# Auger secondary-electron yield of a flat-band metal target

A slow positive ion that reaches a metal sputter target can release an electron through the energy stored in its charge. The yield of this potential emission follows from an energy balance, a count of electron states and an escape probability. The system here is a model wiring-metal target under slow, singly charged noble-gas ions from the process gas.

## Model and result

Energies are measured as follows.

- $E_i$ is the energy released when an electron at rest at the vacuum level fills the ground level of the ion, at the place where neutralisation happens. It has one sharp value.
- $\phi>0$ is the work function, so the Fermi level lies $\phi$ below the vacuum level.
- $D$ is the width of the occupied band. Its density of states is constant from the Fermi level down to depth $D$, and every state in it is filled. Every state above the Fermi level is empty.

In Auger neutralisation one metal electron, at depth $x$ below the Fermi level, fills the ion. A second one, at depth $y$, takes up the energy released. The first electron gives up $E_i-\phi-x$. The second starts at $-(\phi+y)$ relative to the vacuum level, so it ends at

$$E=E_i-2\phi-x-y .$$

Two energy budgets are useful:

$$\Delta=E_i-2\phi,\qquad W=E_i-\phi=\Delta+\phi .$$

The final energy is $E=\Delta-x-y$ relative to the vacuum level and $\varepsilon=W-x-y$ relative to the Fermi level. The Pauli principle requires $\varepsilon>0$. An electron above the vacuum level has $E>0$.

The Auger matrix element and the density of final states above the Fermi level are taken as constant. The kinetic energy of the ion does not enter the balance. Each ion undergoes one Auger neutralisation to its ground state.

Let $f$ be the fraction of excited electrons that lie above the vacuum level. For $0<\Delta<D$ the result is

$$
f=\begin{cases}
\dfrac{\Delta^2}{2D^2}, & W\ge 2D,\\
\dfrac{\Delta^2}{2D^2-(2D-W)^2}, & D\le W\le 2D,\\
\dfrac{\Delta^2}{W^2}, & W\le D .
\end{cases}
$$

Let $P$ be the escape probability, averaged over the electrons excited above the vacuum level. The potential-emission yield, in electrons per ion, is

$$\gamma=P f .$$

The first line holds when every pair of band electrons can take part. The other two lines account for pairs whose excited electron would end in a filled state. Since $W=\Delta+\phi$ and $\Delta<D$, a target with $\phi<D$ has $W<2D$ and belongs to one of these two lines.

## Derivation 1: follow the neutralising electron

With a constant matrix element and constant densities of states, each allowed pair $(x,y)$ carries the same weight. The fraction $f$ is therefore a ratio of two areas in the square $0<x<D$, $0<y<D$.

**Electrons above the vacuum level.** The condition is $x+y<\Delta$. For a fixed $x<\Delta$, the second electron can come from any depth $0<y<\Delta-x$. This interval fits inside the band because $\Delta<D$. The area is

$$A_{\rm vac}=\int_0^\Delta(\Delta-x)\,dx=\frac{\Delta^2}{2}.$$

**All excited electrons.** The condition is $x+y<W$. The length of the allowed interval in $y$ is the smaller of $D$ and $W-x$, as long as $W-x$ is positive. Three cases arise.

*Case $W\ge2D$.* Here $W-x\ge D$ for every $x$ in the band. The whole square is allowed, and

$$A_{\rm all}=D^2 .$$

*Case $D\le W\le2D$.* For $x<W-D$ the full depth $D$ is available. For $W-D<x<D$ the available length is $W-x$. Hence

$$
\begin{aligned}
A_{\rm all}&=D(W-D)+\int_{W-D}^{D}(W-x)\,dx\\
&=D(W-D)+\frac{D^2-(W-D)^2}{2}\\
&=2DW-D^2-\frac{W^2}{2}\\
&=D^2-\frac{(2D-W)^2}{2}.
\end{aligned}
$$

The last form has a direct meaning. The forbidden pairs fill a right triangle with legs $2D-W$ at the deep corner of the square.

*Case $W\le D$.* Neither depth can exceed $W$, so the allowed region is a triangle and

$$A_{\rm all}=\int_0^W(W-x)\,dx=\frac{W^2}{2}.$$

The ratio $f=A_{\rm vac}/A_{\rm all}$ gives the three lines of the result. Of the electrons above the vacuum level, a fraction $P$ leaves the metal. One neutralisation per ion then gives $\gamma=Pf$.

## Derivation 2: share the energy among three sinks

This route starts from the rate and treats the energy budget as its variable. By Fermi's golden rule, the rate is proportional to an integral over all final states that conserve energy. The available energy goes into three sinks: the hole at depth $x$, the hole at depth $y$, and the excited electron.

For a budget $u$ and an electron energy $k\ge0$ above a chosen reference level, define

$$
R(u)=\int_0^D dx\int_0^D dy\int_0^\infty dk\;
\delta(u-x-y-k).
$$

If the reference is the Fermi level, the budget is $W$ and $R(W)$ measures all excitations. If the reference is the vacuum level, the budget is $\Delta$ and $R(\Delta)$ measures the excitations above that level. The common prefactor cancels, so

$$f=\frac{R(\Delta)}{R(W)} .$$

Take the Laplace transform over $u$, with $s>0$. The delta function turns the exponential into a product, one factor for each sink:

$$
\begin{aligned}
\tilde R(s)&=\int_0^\infty e^{-su}R(u)\,du\\
&=\left(\int_0^D e^{-sx}\,dx\right)^2\int_0^\infty e^{-sk}\,dk\\
&=\left(\frac{1-e^{-sD}}{s}\right)^2\frac1s\\
&=\frac{1-2e^{-sD}+e^{-2sD}}{s^3}.
\end{aligned}
$$

Write $(z)_+$ for $z$ when $z>0$ and for zero otherwise. For $a\ge0$,

$$\int_0^\infty e^{-su}\,\frac{(u-a)_+^2}{2}\,du=\frac{e^{-sa}}{s^3}.$$

Each term of $\tilde R$ can therefore be inverted by inspection:

$$
R(u)=\frac12\left[u^2-2(u-D)_+^2+(u-2D)_+^2\right].
$$

This one expression contains every case. Since $0<\Delta<D$,

$$R(\Delta)=\frac{\Delta^2}{2}.$$

For the full budget,

$$
2R(W)=\begin{cases}
W^2-2(W-D)^2+(W-2D)^2=2D^2, & W\ge2D,\\
W^2-2(W-D)^2=2D^2-(2D-W)^2, & D\le W\le2D,\\
W^2, & W\le D .
\end{cases}
$$

Division gives $f$ in all three cases. Multiplication by the mean escape probability gives $\gamma=Pf$ again.

## Numbers for model targets

Take an assumed neutralisation energy $E_i$ of 13.5 eV. The three targets have the assumed work functions and band widths in the table. The last column is calculated from the formulas above.

| Model target | $\phi$ (eV) | $D$ (eV) | $\Delta$ (eV) | $W$ (eV) | Case | $f$ |
|---|---|---|---|---|---|---|
| A | 4 | 7 | 5.50 | 9.50 | $D<W<2D$ | 0.389 |
| B | 4 | 10 | 5.50 | 9.50 | $W<D$ | 0.335 |
| C | 5 | 4 | 3.50 | 8.50 | $W>2D$ | 0.383 |

For target A, division by the whole square $D^2$ would give 0.309 instead of 0.389. The smaller value counts forbidden pairs as if they produced excited electrons.

How does the error from dividing by the whole square depend on the band width? The plot compares $f$ with $\Delta^2/(2D^2)$ as $D$ varies, with $E_i$ held at 13.5 eV and $\phi$ at 4 eV, the values shared by targets A and B. The fraction $f$ falls until $D$ reaches $W$, at 9.50 eV, and then stays constant, while the whole-square estimate keeps falling and the gap between them widens.

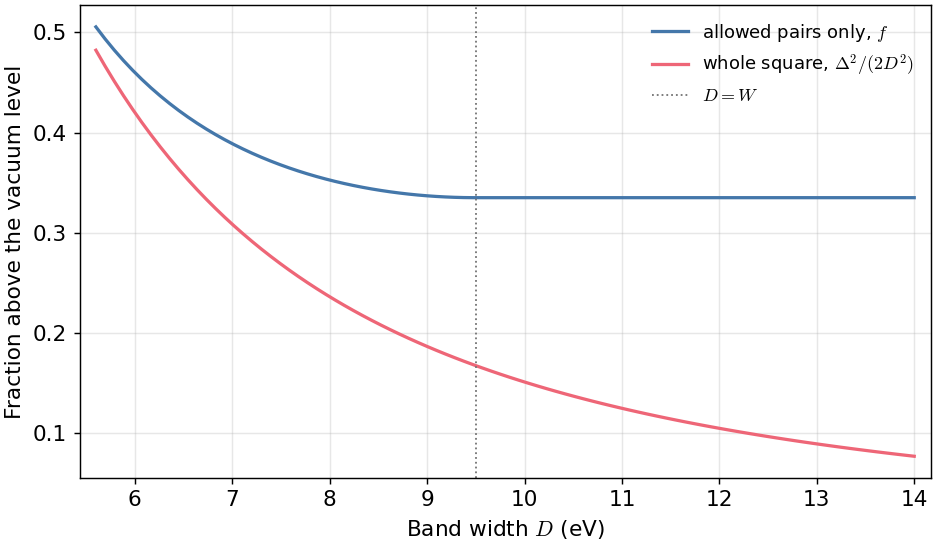

With an assumed mean escape probability of 0.2, target A has a yield $\gamma$ of 0.0778 electrons per ion.

**Share of the target current.** Let these ions be the sole charge carriers that reach the target, let potential emission be its sole electron source, and let no emitted electron return. Arriving positive ions and departing electrons carry current in the same direction. For an ion current $I_i$ the target current is $I_i(1+\gamma)$, and the electron share is $\gamma/(1+\gamma)$. For target A this share is 7.22 percent.

**Effect of the work function.** Hold $E_i$, $D$ and $P$ fixed. In the middle case, $d\Delta/d\phi=-2$ and $dW/d\phi=-1$, so

$$
\frac{d\ln\gamma}{d\phi}=-\frac4\Delta+
\frac{2(2D-W)}{2D^2-(2D-W)^2}.
$$

The first term comes from the smaller energy left above the vacuum level. The second comes from the smaller number of allowed excitations. For target A the sum is −0.612 per eV, so a small rise in work function lowers the yield.

**Mean energy before escape.** For $0<E<\Delta$, the pairs that give energy $E$ satisfy $x+y=\Delta-E$. Their density is proportional to $\Delta-E$. The mean energy of the electrons excited above the vacuum level is therefore

$$
\langle E\rangle=\frac{\int_0^\Delta E(\Delta-E)\,dE}{\int_0^\Delta(\Delta-E)\,dE}=\frac\Delta3,
$$

which is 1.83 eV for target A. This average is taken before the surface selects which electrons escape.

## What each route assumes

Both routes use the premises of the model: a sharp $E_i$, a filled uniform band, empty final states of constant density above the Fermi level, a constant matrix element, and one Auger neutralisation per ion. Both also use $0<\Delta<D$ and the definition of $P$ as an average over electrons above the vacuum level.

**Derivation 1** assumes that the joint weight of $(x,y)$ is uniform over the allowed part of the square. It needs the case to be identified before the integral is split. If the weight is some other function $w(x,y)$, the same regions remain and $w$ enters both area integrals. The weight need not be a product of one function of $x$ and one of $y$.

**Derivation 2** assumes that the weight is a product of separate factors for the two holes and the excited electron, and that their energies add. This makes the transform factorise. It also uses the uniqueness of the Laplace transform for continuous functions. The cases then follow from the inverse transform, without a prior division of the square. If the band has a density $\rho(x)$ instead of a constant one, the factor for each hole becomes $\int_0^D\rho(x)e^{-sx}\,dx$.